# Where do two bonding fronts meet if a spacer touches first?

I'm bonding a glass pair 150 mm in diameter. One spacer let the wafers touch early, at a point 70 mm from the centre, and a bonding front started there. The pin at the centre came down 1.5 s later and started a second front. I expected a straight seam halfway between the two points. What curve do I get instead, and does the late pin produce a seam in every case?

## Answer

The seam is one branch of a hyperbola, bent around the pin. It exists if the pin lands before the spacer's front reaches the centre. You can get its shape from two seeds and two rays.

### The model

Let $S$ be the spacer contact, $P$ the pin contact and $d$ their separation. The front from $S$ starts at $t=0$, the one from $P$ at $t=\tau$. I take both contacts as points and both fronts as circles growing at the same constant speed $V$. Each point bonds when the first front arrives and stays bonded. For the numbers I use an assumed speed of 20 mm/s, so the lengths and times below belong to this model.

The head start of the first front is the length

$$s=V\tau ,$$

here 30 mm. Take $0<s<d$ for now.

**Ray 1, from the pin towards the spacer.** At distance $u$ from $P$, the two arrival times are equal if

$$\frac{d-u}{V}=\tau+\frac{u}{V}\quad\Rightarrow\quad u=\frac{d-s}{2}.$$

**Ray 2, from the pin at right angles to $SP$.** At distance $w$ from $P$, the distance from $S$ is $\sqrt{d^2+w^2}$, so

$$\sqrt{d^2+w^2}=s+w\quad\Rightarrow\quad w=\frac{d^2-s^2}{2s}.$$

| Ray | Distance from pin | Meeting time after spacer contact |
|---|---|---|
| towards spacer | 20 mm | 2.50 s |
| at right angles | 66.7 mm | 4.83 s |

Both points lie on the wafer. The first is 15 mm from the midpoint of $SP$, on the pin's side: the early front has covered more than half the way.

### Comparison with the full curve

Let $r_1$ and $r_2$ be the distances of a seam point from $S$ and $P$. If the fronts meet there at time $t$, then $r_1=Vt$ and $r_2=V(t-\tau)$. Subtracting gives

$$r_1-r_2=V\tau=s .$$

Conversely, both fronts reach any point obeying this equation at the same time, $t=r_1/V$. Neither is blocked on its way. Going back a distance $q$ along the straight path from a seam point to one seed shortens the distance to that seed by $q$, and the distance to the other seed by at most $q$. So the path's own front arrives first, or at the same time, all along it.

Now put the origin at the midpoint of $SP$, with $S$ at $X=-d/2$ and $P$ at $X=+d/2$. Then $r_1^2-r_2^2=2dX$. Dividing by $r_1-r_2=s$ gives $r_1+r_2=2dX/s$, and hence

$$r_1=\frac{dX}{s}+\frac{s}{2},\qquad r_2=\frac{dX}{s}-\frac{s}{2}.$$

Inserting $r_1^2=(X+d/2)^2+y^2$ and collecting terms gives

$$\frac{X^2}{a^2}-\frac{y^2}{b^2}=1,\qquad a=\frac{s}{2},\qquad b^2=\frac{d^2-s^2}{4}.$$

Since $r_1>r_2$, the seam is the branch with $X>0$, around the later seed. The two rays test it:

- On the axis, the branch is at $X=a$, a distance $d/2-a=(d-s)/2=u$ from the pin.
- At $X=d/2$, the equation gives $|y|=b^2/a=(d^2-s^2)/(2s)=w$.

Here $a$ is 15 mm and $b$ is 31.6 mm, so $b^2/a$ is 66.7 mm, the distance found on ray 2.

### Where the seam ends on your wafer

The pin is at the wafer centre, so the seam reaches the edge where $r_2=R_w$, the wafer radius. The formula for $r_2$ then gives

$$X=\frac{s(2R_w+s)}{2d}.$$

The two end points are therefore 3.57 mm beyond the pin, measured along the axis away from the spacer, and 74.9 mm to either side of that axis. The fronts get there 5.25 s after the spacer contact.

### When there is a seam

- **$\tau=0$:** the condition becomes $r_1=r_2$. This is the perpendicular bisector of $SP$, the straight seam you expected.
- **$0<V\tau<d$:** the seam is the hyperbola branch above, cut off by the wafer edge.
- **$V\tau\ge d$:** the spacer's front has reached the centre by the time the pin lands. The pin starts no separate front, and there is no collision seam.

With the assumed speed, the limiting delay $d/V$ is 3.50 s. Your pin landed before that, so this model gives a curved seam.

The change from the straight seam at $\tau=0$ to the hyperbola branch for $0<V\tau<d$ is plotted here for four delays, with $d$ fixed at 70 mm and $V$ at 20 mm/s. The pin sits at $y=0$ on the marked level, and the spacer lies below the plotted seams. With a longer delay, the seam crosses the axis closer to the pin and bends more sharply around it.

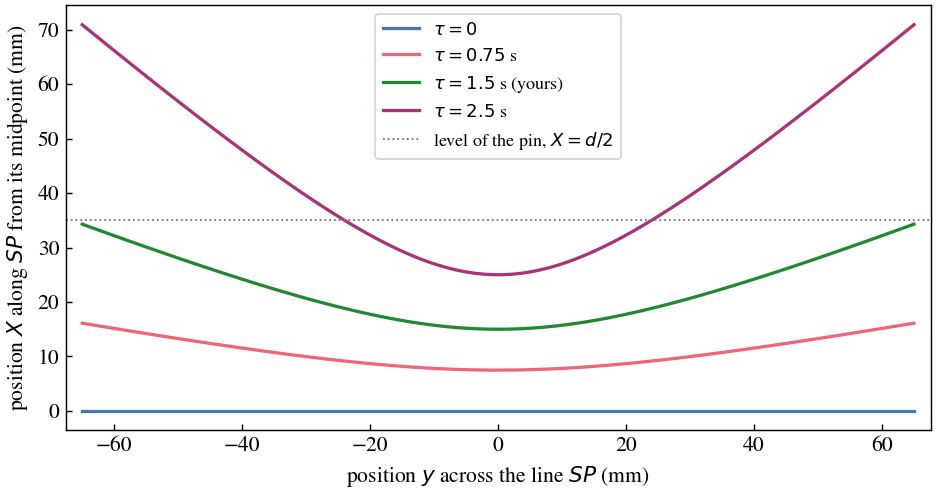

